## Density gain and effective band offset from an AlN interlayer

An AlN layer of thickness $t$ lies between an AlGaN barrier of thickness $d$ and a thick GaN layer. Two quantities are derived: the sheet density $n_s$ of the electron gas in the GaN, and the conduction-band offset that a plain AlGaN/GaN junction would need in order to hold the same density.

### Premises and conventions

The coordinate $z$ runs from the AlGaN surface at $z=0$ into the crystal. The barrier fills $0<z<d$, the AlN fills $d<z<d+t$, and GaN fills $z>d+t$. All quantities depend on $z$ alone. The elementary charge is $q>0$, and electron energies are measured from the Fermi level, which is flat because the structure is in equilibrium.

1. **Polarisation.** At zero field each layer has a uniform polarisation along $+z$, namely $P_B$ in AlGaN, $P_A$ in AlN and $P_G$ in GaN. AlGaN and AlN are both strained to the in-plane lattice of GaN, so $P_B$ is the same with and without the interlayer. The response to a field is linear, with one absolute permittivity $\varepsilon$ for all layers.
2. **Charge.** AlGaN and AlN contain no mobile charge and no ionised impurities. The electron gas is the sole free charge in GaN, and the field vanishes deep in the GaN.
3. **Surface.** The conduction-band edge at $z=0$ lies $q\phi_b$ above the Fermi level. The barrier height $\phi_b$, in volts, is the same in all structures that are compared.
4. **Offsets.** The conduction-band edge of AlGaN lies $\Delta E_c$ above that of GaN at a common interface, and the edge of AlN lies $\Delta_A$ above that of GaN. Offsets are transitive, so AlN lies $\Delta_A-\Delta E_c$ above AlGaN.
5. **Fermi energy.** $E_F$ denotes the height of the Fermi level above the GaN conduction-band edge at the GaN side of the interface. That edge therefore has the energy $-E_F$.

### Interface charges and fields

The bound sheet charge at an interface is the polarisation above it minus the polarisation below it. The AlGaN/GaN and AlN/GaN charges are therefore

$$\sigma_B=P_B-P_G,\qquad \sigma_A=P_A-P_G .$$

In the structure with the interlayer, the AlN/GaN interface carries $\sigma_A$, while the AlGaN/AlN interface carries

$$P_B-P_A=\sigma_B-\sigma_A .$$

Let $\mathcal E$ be the $z$-component of the electric field. Gauss's law is applied from a point in a layer down to the field-free GaN. Below a point in the AlN lies the charge $\sigma_A-qn_s$, so

$$0-\varepsilon\mathcal E_A=\sigma_A-qn_s
\quad\Longrightarrow\quad
\mathcal E_A=-\frac{\sigma_A-qn_s}{\varepsilon}.$$

Below a point in the barrier lies the additional charge $\sigma_B-\sigma_A$. The AlN/GaN charge cancels from the sum, which gives

$$\mathcal E_B=-\frac{\sigma_B-qn_s}{\varepsilon}.$$

These fields depend on the total electron density and not on the depth profile of the electrons in GaN.

### The density formula

Within a layer the conduction-band edge is $-q$ times the electrostatic potential plus a constant. Hence $dE_c/dz=q\mathcal E$, and the edge changes as follows between the surface and the GaN:

- across the barrier it changes by $-q(\sigma_B-qn_s)d/\varepsilon$;
- at the AlGaN/AlN interface it rises by $\Delta_A-\Delta E_c$;
- across the AlN it changes by $-q(\sigma_A-qn_s)t/\varepsilon$;
- at the AlN/GaN interface it falls by $\Delta_A$.

It starts at $q\phi_b$ and ends at $-E_F$. The sum is

$$q\phi_b-\frac{q(\sigma_B-qn_s)d}{\varepsilon}
-\frac{q(\sigma_A-qn_s)t}{\varepsilon}-\Delta E_c=-E_F .$$

The AlN/GaN offset $\Delta_A$ has cancelled: the edge climbs onto the AlN and descends from it, and the net step is $-\Delta E_c$. Multiplication by $\varepsilon/q$ and collection of the terms in $n_s$ give

$$\boxed{\,qn_s=\frac{\sigma_B d+\sigma_A t-\varepsilon\left(\phi_b-\Delta E_c/q+E_F/q\right)}{d+t}\,}$$

For $t=0$ this becomes the density $n_0$ of the structure without the interlayer:

$$qn_0=\sigma_B-\frac{\varepsilon}{d}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F(n_0)}{q}\right).$$

### Fermi energy of the electron gas

The boxed relation contains $E_F$, which itself depends on $n_s$. A model of the electron gas closes the equation. It has one occupied subband, a parabolic mass $m$, an impenetrable wall at the GaN interface and a uniform confining field $F$ equal to the mean field felt by the electrons.

**Mean field.** Let $\zeta$ be the distance into the GaN and $N(\zeta)$ the sheet density of electrons deeper than $\zeta$. Gauss's law gives the local field $qN(\zeta)/\varepsilon$. The volume density is $-dN/d\zeta$, so the average over the electrons is

$$F=\frac{1}{n_s}\int_0^\infty \frac{qN}{\varepsilon}\left(-\frac{dN}{d\zeta}\right)d\zeta
=\frac{q}{\varepsilon n_s}\,\frac{n_s^2}{2}=\frac{qn_s}{2\varepsilon}.$$

**Subband energy.** With energies counted from the GaN band edge at the interface, the wave function obeys

$$-\frac{\hbar^2}{2m}\psi''+qF\zeta\,\psi=E\psi,\qquad \psi(0)=0 .$$

The length $\ell=(\hbar^2/2mqF)^{1/3}$ turns this into $-\psi''+u\psi=\epsilon\psi$, where $u=\zeta/\ell$, $\epsilon=E/(qF\ell)$ and primes now denote derivatives with respect to $u$. The solution that decays at large $u$ is $\mathrm{Ai}(u-\epsilon)$. The wall requires $\mathrm{Ai}(-\epsilon)=0$, whose smallest positive solution is $a_1=$ 2.3381. The subband bottom is therefore

$$E_1(n_s)=a_1\,qF\ell=a_1\left[\frac{\hbar^2}{2m}\left(\frac{q^2n_s}{2\varepsilon}\right)^2\right]^{1/3}.$$

**Occupation.** The density of states of the subband, including both spins, is $m/\pi\hbar^2$ per area and energy. Integration with the Fermi function gives

$$n_s=\frac{m}{\pi\hbar^2}\int_{E_1}^{\infty}\frac{dE}{1+e^{(E-E_F)/k_BT}}
=\frac{mk_BT}{\pi\hbar^2}\ln\!\left(1+e^{(E_F-E_1)/k_BT}\right).$$

Solved for the Fermi energy, this is

$$E_F(n_s)=E_1(n_s)+k_BT\ln\!\left[\exp\!\left(\frac{\pi\hbar^2n_s}{mk_BT}\right)-1\right].$$

Both terms increase with $n_s$. Their sum tends to $-\infty$ as $n_s\to0$ and to $+\infty$ as $n_s\to\infty$. The boxed relation can be written as

$$qn_s(d+t)+\frac{\varepsilon}{q}E_F(n_s)=\sigma_Bd+\sigma_At-\varepsilon\left(\phi_b-\frac{\Delta E_c}{q}\right).$$

Its left side increases continuously from $-\infty$ to $+\infty$, while its right side does not contain $n_s$. The equation therefore has one solution.

### Density gain

The corresponding equation for $n_0$ has $t=0$. Subtracting it removes $\sigma_B$, $\phi_b$ and $\Delta E_c$:

$$qn_s(d+t)-qn_0d+\frac{\varepsilon}{q}\left[E_F(n_s)-E_F(n_0)\right]=\sigma_At .$$

Subtraction of $qn_0t$ from both sides gives

$$q(n_s-n_0)(d+t)+\frac{\varepsilon}{q}\left[E_F(n_s)-E_F(n_0)\right]=(\sigma_A-qn_0)\,t .$$

Because $E_F$ increases with density, both terms on the left have the sign of $n_s-n_0$. The interlayer thus raises the density when $\sigma_A>qn_0$. In that case the Fermi-energy term is positive, and dropping it yields an upper bound:

$$0<n_s-n_0<\left(\frac{\sigma_A}{q}-n_0\right)\frac{t}{d+t}.$$

The interlayer also increases the distance between surface and electron gas by $t$. To compare structures with equal distance, let $n_r$ be the density under a plain AlGaN barrier of thickness $d+t$. Its equation has $\sigma_B(d+t)$ in place of $\sigma_Bd+\sigma_At$. Subtraction gives

$$q(n_s-n_r)(d+t)+\frac{\varepsilon}{q}\left[E_F(n_s)-E_F(n_r)\right]=(\sigma_A-\sigma_B)\,t .$$

At equal total thickness, the gain is thus driven by the difference of the two polarisation charges.

### Effective band offset

The effective offset $\Delta E_{\rm eff}$ is defined as the conduction-band edge at the lower end of the AlGaN minus the edge at the upper end of the GaN. On the way down, the edge first rises by $\Delta_A-\Delta E_c$, then changes by $-q(\sigma_A-qn_s)t/\varepsilon$, and finally falls by $\Delta_A$. The total descent is

$$\boxed{\,\Delta E_{\rm eff}=\Delta E_c+\frac{q(\sigma_A-qn_s)\,t}{\varepsilon}\,}$$

This quantity also plays the part of an offset in the density formula. Moving the AlN term of the band sum into the offset gives

$$qn_s=\sigma_B-\frac{\varepsilon}{d}\left(\phi_b-\frac{\Delta E_{\rm eff}}{q}+\frac{E_F(n_s)}{q}\right).$$

This is the formula for a plain barrier of thickness $d$, with $\Delta E_c$ replaced by $\Delta E_{\rm eff}$. Subtracting the equation for $n_0$ connects the increase in offset with the gain in density:

$$\Delta E_{\rm eff}-\Delta E_c=\frac{q^2d}{\varepsilon}(n_s-n_0)+E_F(n_s)-E_F(n_0).$$

If $\sigma_A>qn_0$, the right side is positive. The left side then shows that $qn_s<\sigma_A$: the gain leaves the AlN field pointing towards the surface.

The density can nevertheless exceed $\sigma_B/q$. Subtracting $\sigma_B$ from the boxed density formula gives

$$qn_s-\sigma_B=\frac{(\sigma_A-\sigma_B)t-\varepsilon\left(\phi_b-\Delta E_c/q+E_F/q\right)}{d+t}.$$

When the numerator is positive, $\mathcal E_B$ is positive and the conduction-band edge of the AlGaN rises from the surface towards the AlN.

### Numerical illustration

Consider 1.5 nm of AlN under 15 nm of Al$_x$Ga$_{1-x}$N with $x=$ 0.2, at 300 K. The static relative permittivity of AlN parallel to the $c$ axis is 9.21 (compiled value, Feneberg 2013). The model assigns this value to all three layers. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| $\sigma_B/q$ | 10¹³ cm⁻² |
| $\sigma_A/q$ | 6 × 10¹³ cm⁻² |
| $\Delta E_c$ | 0.4 eV |
| $\phi_b$ | 1.2 V |
| $m/m_e$ | 0.2 |

Solving the density equation together with $E_F(n)$ gives the following results for the three structures:

| Structure | Sheet density (cm⁻²) | $E_F$ (eV) |
|---|---:|---:|
| AlGaN of thickness $d$, no AlN | 6.32 × 10¹² | 0.285 |
| AlGaN of thickness $d+t$, no AlN | 6.62 × 10¹² | 0.296 |
| AlGaN of thickness $d$ with AlN of thickness $t$ | 1.08 × 10¹³ | 0.429 |

The interlayer adds $n_s-n_0=$ 4.44 × 10¹² cm⁻². This lies below the bound of 4.88 × 10¹² cm⁻². Thickening the plain barrier by $t$ would add 3.02 × 10¹¹ cm⁻², and replacing the added AlGaN by AlN contributes the other 4.13 × 10¹² cm⁻².

The density $n_s$ with the interlayer is compared with the density $n_r$ under plain AlGaN of the same total thickness $d+t$, as $t$ varies at fixed $d=$ 15 nm and 300 K with the other parameters as above. Both start from $n_0$, but $n_s$ rises much faster, stays below its upper bound and passes $\sigma_B/q$ at $t=$ 1.23 nm.

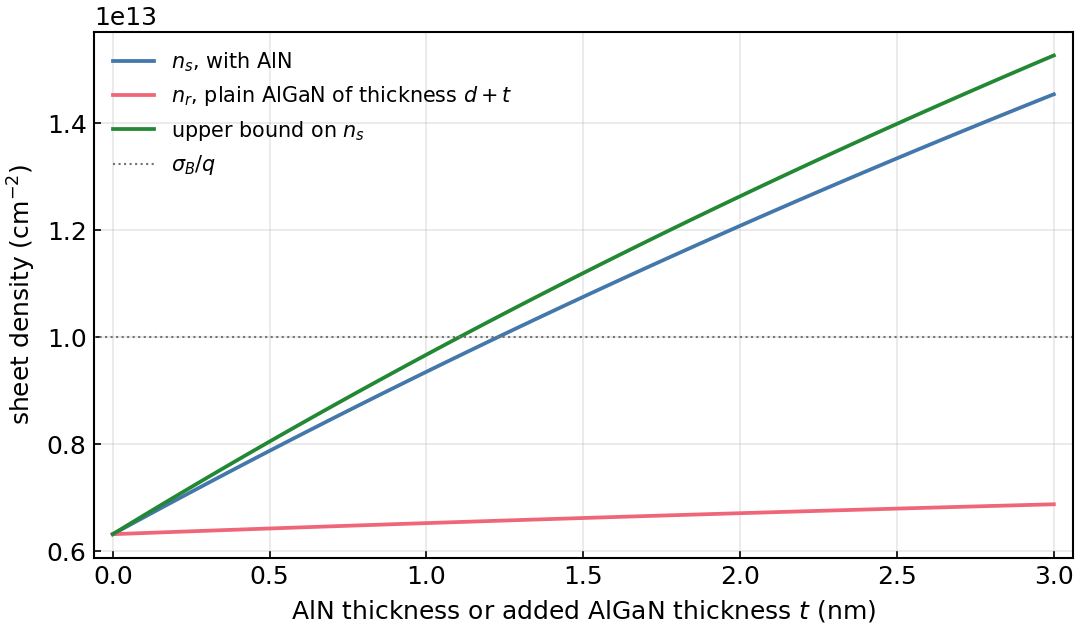

The field in the AlN has the magnitude 0.968 V/nm and points towards the surface. The band edge falls by 1.45 eV across the layer, so the effective offset is

$\Delta E_{\rm eff}=$ 1.85 eV.

Here $n_s$ exceeds $\sigma_B/q$, so the barrier field points away from the surface, with magnitude 0.0148 V/nm. The AlGaN band edge rises from 1.20 eV at the surface to 1.42 eV at the AlN. The second value equals $\Delta E_{\rm eff}-E_F$, as the definition of the effective offset requires. These densities, fields and energies are results of the model with the stated assumed parameters.